# Appendix. Response of dopant outdiffusion to changes in the growth conditions

## A.1 Model and question

Undoped silicon is deposited on a boron-doped silicon substrate, and boron diffuses into the film while the film thickens. The coordinate $x$ points in the growth direction, $x=0$ is the original substrate surface, and the time $t$ is counted from the start of growth. The results hold under four premises.

1. The substrate is planar and semi-infinite, and at $t=0$ it has the uniform dopant concentration $C_s$.
2. The temperature $T$ and the growth rate $v$ are constant during a run, so the film thickness is $L=vt$.
3. The dopant obeys Fick's law, with one concentration-independent diffusivity $D\propto\exp(-E_D/k_BT)$ in film and substrate.
4. No dopant evaporates from the growth surface, and none arrives from the gas.

The reference run grows the first 50 nm of film at 1150 °C, with $v$ = 10 nm/s and $C_s$ = 1.0 × 10¹⁸ cm$^{-3}$. We assume $D$ = 100 nm²/s at this temperature and $E_D$ = 3.5 eV. All numbers below therefore belong to this model of boron in silicon.

Three quantities describe the film at the end of a run: the concentration $C_L$ at the growth surface, the concentration $C_0$ at the original interface, and the dose $Q$, which is the number of dopant atoms in the film per unit area.

**Question.** In which direction, and by what factor, do $C_L$, $C_0$ and $Q$ move under each of the following changes to the reference run?

1. The growth rate is doubled at fixed thickness.
2. The thickness is doubled at fixed growth rate.
3. The growth rate is doubled at fixed growth time.
4. The temperature is raised by 25 K at fixed growth rate and thickness.
5. The temperature is raised by 25 K at fixed thickness, and the growth rate follows $v\propto\exp(-E_v/k_BT)$ with an assumed $E_v$ = 2.0 eV.
6. The substrate concentration is doubled.

## A.2 The profile under a moving surface

The dopant flux relative to the advancing surface is $-D\,\partial_xC-vC$, and premise 4 sets it to zero there. The problem is

$$
\partial_tC=D\,\partial_x^2C\quad(x<vt),\qquad
\left(D\,\partial_xC+vC\right)_{x=vt}=0,\qquad
C(x,0)=C_s\quad(x<0). \tag{A1}
$$

Introduce the amount of dopant between the plane $x$ and the surface,

$$
M(x,t)=\int_x^{vt}C(x',t)\,dx',\qquad C=-\partial_xM .
$$

When $M$ is differentiated with respect to time, the contribution $vC$ of the moving upper limit cancels the diffusive term $D\,\partial_xC$ at the surface. Hence

$$
\partial_tM=D\,\partial_x^2M,\qquad M(vt,t)=0,\qquad M(x,0)=-C_sx\quad(x<0). \tag{A2}
$$

With the diffusion length $q=\sqrt{Dt}$, the function

$$
M_0(x,t)=C_s\left[\frac{q}{\sqrt\pi}\,e^{-x^2/4Dt}-\frac x2\operatorname{erfc}\frac{x}{2q}\right]
$$

solves the diffusion equation on the whole line. As $t\to0$ it tends to $-C_sx$ for $x<0$ and to zero for $x>0$. Its image in the moving surface is

$$
M_1(x,t)=e^{v(vt-x)/D}\,M_0(2vt-x,t).
$$

In $\partial_tM_1$ and $D\,\partial_x^2M_1$ the terms that contain $v^2$ and $v$ as prefactors are equal, so $M_1$ also solves the diffusion equation. It equals $M_0$ at $x=vt$, and it vanishes for $x<0$ as $t\to0$. The difference $M=M_0-M_1$ thus satisfies (A2). By the maximum principle it is the unique solution that grows no faster than linearly in $|x|$.

The Gaussian terms of $M_0$ and $M_1$ cancel, because

$$
\frac{v(vt-x)}{D}-\frac{(2vt-x)^2}{4Dt}=-\frac{x^2}{4Dt}.
$$

What remains is

$$
M=\frac{C_s}{2}\left[(2vt-x)\,e^{v(vt-x)/D}\operatorname{erfc}\frac{2vt-x}{2q}-x\operatorname{erfc}\frac{x}{2q}\right]. \tag{A3}
$$

Taking $-\partial_x$ gives the profile for all $t>0$ and $x\le vt$:

$$
\frac{C}{C_s}=\frac12\operatorname{erfc}\frac{x}{2q}
-v\sqrt{\frac{t}{\pi D}}\;e^{-x^2/4Dt}
+\frac12\left[1+\frac{v(2vt-x)}{D}\right]e^{v(vt-x)/D}\operatorname{erfc}\frac{2vt-x}{2q}. \tag{A4}
$$

## A.3 Rules of response

Define the scaled position $X=x/L$ and the Péclet number

$$
P=\frac{vL}{D}=\frac{v^2t}{D}=\frac{L^2}{q^2}.
$$

Equation (A4) becomes

$$
\frac{C}{C_s}=\frac12\operatorname{erfc}\frac{X\sqrt P}{2}
-\sqrt{\frac P\pi}\,e^{-PX^2/4}
+\frac{1+P(2-X)}{2}\,e^{P(1-X)}\operatorname{erfc}\frac{(2-X)\sqrt P}{2}. \tag{A5}
$$

Runs with equal $P$ therefore have the same scaled profile. Setting $X=1$ and $X=0$ in (A5), and $x=0$ in (A3), gives the three quantities:

$$
\sigma(P)\equiv\frac{C_L}{C_s}=\left(1+\frac P2\right)\operatorname{erfc}\frac{\sqrt P}{2}-\sqrt{\frac P\pi}\,e^{-P/4}, \tag{A6}
$$

$$
\kappa(P)\equiv\frac{C_0}{C_s}=\frac12+\left(\frac12+P\right)e^{P}\operatorname{erfc}\sqrt P-\sqrt{\frac P\pi}, \tag{A7}
$$

$$
\mu(P)\equiv\frac{Q}{C_sL}=e^{P}\operatorname{erfc}\sqrt P. \tag{A8}
$$

**Signs.** The integrals

$$
J_n(z)=\frac{2}{\sqrt\pi}\int_0^\infty u^n e^{-u^2-2zu}\,du
$$

are positive and fall to zero as $z$ increases, as their integrands do. Completing the square gives $J_0=e^{z^2}\operatorname{erfc}z$. Integration by parts gives $J_1=1/\sqrt\pi-zJ_0$ and $J_2=J_0/2-zJ_1$. Comparison with (A6)–(A8) shows that

$$
\sigma=2e^{-P/4}J_2\!\left(\tfrac12\sqrt P\right),\qquad
\kappa=\tfrac12+J_2\!\left(\sqrt P\right),\qquad
\mu=J_0\!\left(\sqrt P\right). \tag{A9}
$$

All three equal 1 at $P=0$ and decrease strictly with $P$. The functions $\sigma$ and $\mu$ tend to zero, and $\kappa$ tends to $1/2$.

**Bounds on the dose.** Since $L=q\sqrt P$, the substitution $y=2u\sqrt P$ in $J_0$ gives

$$
\frac{Q}{C_sq}=\sqrt P\,\mu=\frac{1}{\sqrt\pi}\int_0^\infty e^{-y-y^2/4P}\,dy<\frac{1}{\sqrt\pi}. \tag{A10}
$$

This integral increases strictly with $P$ and approaches the bound as $P\to\infty$. Thus $\mu$ falls while $\sqrt P\,\mu$ rises. If a change multiplies $P$ by $\lambda\neq1$, it multiplies $\mu$ by a factor between 1 and $\lambda^{-1/2}$.

**Sizes.** Differentiation of (A6) and (A8) gives the response exponents

$$
a=-\frac{d\ln\sigma}{d\ln P}=\frac{\operatorname{erfc}(\sqrt P/2)}{\sigma}-1,\qquad
b=-\frac{d\ln\mu}{d\ln P}=\frac{\sqrt{P/\pi}}{\mu}-P. \tag{A11}
$$

Equations (A9) and (A10) imply $a>0$ and $0<b<1/2$. Let a prime mark the changed run, so that $\lambda=P'/P$. Holding the exponents at their reference values gives estimates that are correct to first order in $\ln\lambda$:

$$
\frac{C_L'}{C_L}\approx\frac{C_s'}{C_s}\,\lambda^{-a},\qquad
\frac{Q'}{Q}\approx\frac{C_s'}{C_s}\,\frac{L'}{L}\,\lambda^{-b}. \tag{A12}
$$

## A.4 Predictions by reasoning

**Change 1: faster growth to the same thickness.** The growth time is halved, so $q$ shrinks by $\sqrt2$ at fixed $L$, and $\lambda=2$. Both concentrations fall. The dose falls in proportion to $\mu$, by a factor between $1/\sqrt2$ and 1.

**Change 2: a thicker film at the same rate.** The surface advances as $t$ and the diffusion length as $\sqrt t$, so again $\lambda=2$. The concentrations $C_L$ and $C_0$ take the same values as in change 1. The same scaled profile now fills twice the thickness, so the dose is twice that of change 1. It rises by a factor between $\sqrt2$ and 2, although the surface concentration falls.

**Change 3: faster growth for the same time.** The thickness doubles at fixed $q$, so $\lambda=4$. Both concentrations fall further than in changes 1 and 2. At fixed $q$ the dose follows $\sqrt P\,\mu$ and therefore rises. By (A10), no increase of the growth rate at fixed time can multiply it by more than $1/(\sqrt{\pi P}\,\mu)$, evaluated for the reference run. Changes 1 and 3 show that the sign of the dose response to the growth rate depends on whether thickness or time is held fixed.

**Change 4: a hotter run at the same rate.** Define

$$
\delta=\frac{1}{k_B}\left(\frac1T-\frac1{T'}\right),
$$

which is positive for heating. The diffusivity is multiplied by $e^{E_D\delta}$, so $\lambda=e^{-E_D\delta}<1$. Both concentrations rise. The dose rises by a factor between 1 and $e^{E_D\delta/2}$, the latter being the factor by which $q$ grows.

**Change 5: a hotter run with activated growth.** The diffusivity increases while the growth time shortens, and

$$
\lambda=e^{-(E_D-E_v)\delta}.
$$

Heating raises all three quantities if $E_D>E_v$ and lowers them if $E_D<E_v$. For $E_D=E_v$ it leaves the final profile unchanged. The assumed energies satisfy $0<E_v<E_D$, so the signs are those of change 4 and the effects are smaller.

**Change 6: a more heavily doped substrate.** Problem (A1) is linear, and $P$ does not contain $C_s$. All three quantities double.

## A.5 Calculation

The reference run lasts 5 s and has $q$ = 22.4 nm and $P$ = 5. Equations (A6)–(A8) give

- $C_L$ = 3.70 × 10¹⁶ cm$^{-3}$, from $\sigma$ = 0.0370;
- $C_0$ = 5.16 × 10¹⁷ cm$^{-3}$, from $\kappa$ = 0.516;
- $Q$ = 1.16 × 10¹² cm$^{-2}$, from $\mu$ = 0.232.

The exponents (A11) are $a$ = 2.08 and $b$ = 0.430. Because $\kappa>1/2$, no increase of $P$ can lower $C_0$ by more than 3.1 %. The temperature step of 25 K multiplies $D$ by 1.64 and, in change 5, multiplies $v$ by 1.33.

The table lists the ratio of each quantity to its reference value. The columns marked "estimate" come from (A12), and the other ratios from (A6)–(A8).

| Change | $\lambda$ | $C_L'/C_L$, estimate | $C_L'/C_L$ | $C_0'/C_0$ | $Q'/Q$, estimate | $Q'/Q$ |
|---|---|---|---|---|---|---|
| 1. $2v$, fixed $L$ | 2 | 0.237 | 0.152 | 0.982 | 0.742 | 0.734 |
| 2. $2L$, fixed $v$ | 2 | 0.237 | 0.152 | 0.982 | 1.484 | 1.468 |
| 3. $2v$, fixed $t$ | 4 | 0.0563 | 0.00591 | 0.974 | 1.102 | 1.061 |
| 4. Hotter, fixed $v$ | 0.611 | 2.78 | 2.37 | 1.023 | 1.236 | 1.228 |
| 5. Hotter, activated $v$ | 0.810 | 1.55 | 1.50 | 1.009 | 1.095 | 1.094 |
| 6. $2C_s$ | 1 | 2 | 2 | 2 | 2 | 2 |

The calculated ratios have the predicted signs and lie within the predicted bounds. Measured by the magnitude of the logarithm of the ratio, the surface concentration responds most in each of changes 1–5, and the interface concentration least. Doubling the rate at fixed thickness, for example, lowers $C_L$ by 85 %, $Q$ by 27 % and $C_0$ by 1.8 %.

The estimates exceed the calculated ratios in changes 1–5. They differ from them because the exponents vary over a finite step: at twice the reference $P$ they have risen to $a$ = 3.50 and $b$ = 0.459. In change 3 the bound from (A10) limits the dose ratio to 1.086, which is closer to the calculated value than the estimate is.

The surface value $\sigma$ falls ever more steeply with $P$, while the scaled dose $\mu$ declines slowly and the interface value $\kappa$ levels off toward $1/2$. On the logarithmic axes of the figure, the estimates (A12) are the straight tangents to the curves (A6) and (A8) at the reference value $P$ = 5. Both tangents lie above their curves, so the estimates are too high whether a change raises or lowers $P$, and the gap opens much faster for $\sigma$ than for $\mu$.

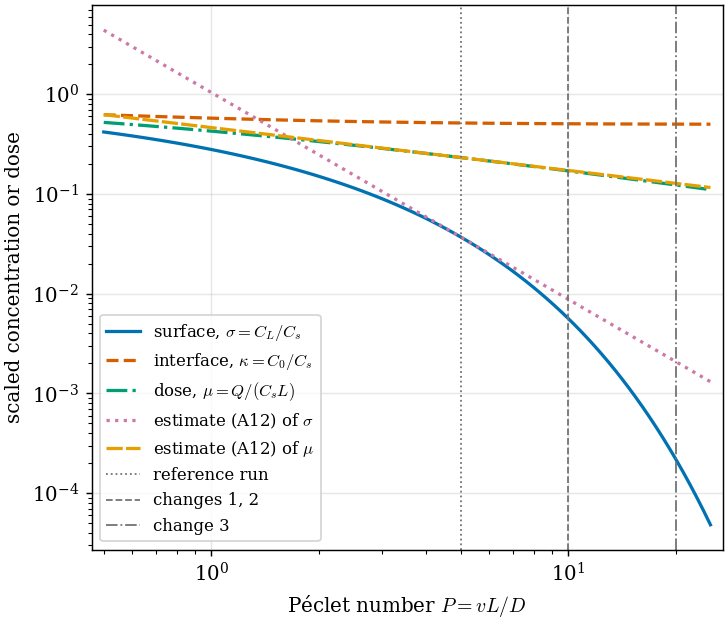

For a small temperature change at fixed $v$ and $L$, the relation $d\ln P/dT=-E_D/k_BT^2$ gives

$$
\frac{d\ln C_L}{dT}=\frac{aE_D}{k_BT^2},\qquad
\frac{d\ln Q}{dT}=\frac{bE_D}{k_BT^2}.
$$

In the reference run these are 4.16 % and 0.863 % per kelvin.

## A.6 Changes that offset or replace one another

At fixed $L$ and $C_s$, the final profile (A5) depends on rate and temperature through the ratio $v/D$. Raising the growth rate to 16.4 nm/s therefore undoes change 4 at every depth. For the same reason, change 1 can be replaced by cooling at fixed rate to the temperature $T''$ at which $D$ is halved:

$$
\frac{1}{T''}=\frac1T+\frac{k_B\ln2}{E_D}.
$$

The required temperature drop is 33.7 K.

The effect of change 6 on the surface concentration can be removed by growing a thicker film at the reference rate and temperature. The new Péclet number $P''$ must satisfy $\sigma(P'')=\sigma(P)/2$, which has one root because $\sigma$ decreases strictly to zero. The estimate (A12) gives a thickness $2^{1/a}L$ = 69.8 nm, and solving (A6) gives 67.4 nm. Since the dose increases with thickness at fixed rate, this film has the reference surface concentration but holds more than twice the reference dose, by (A8) 2.37 times as much.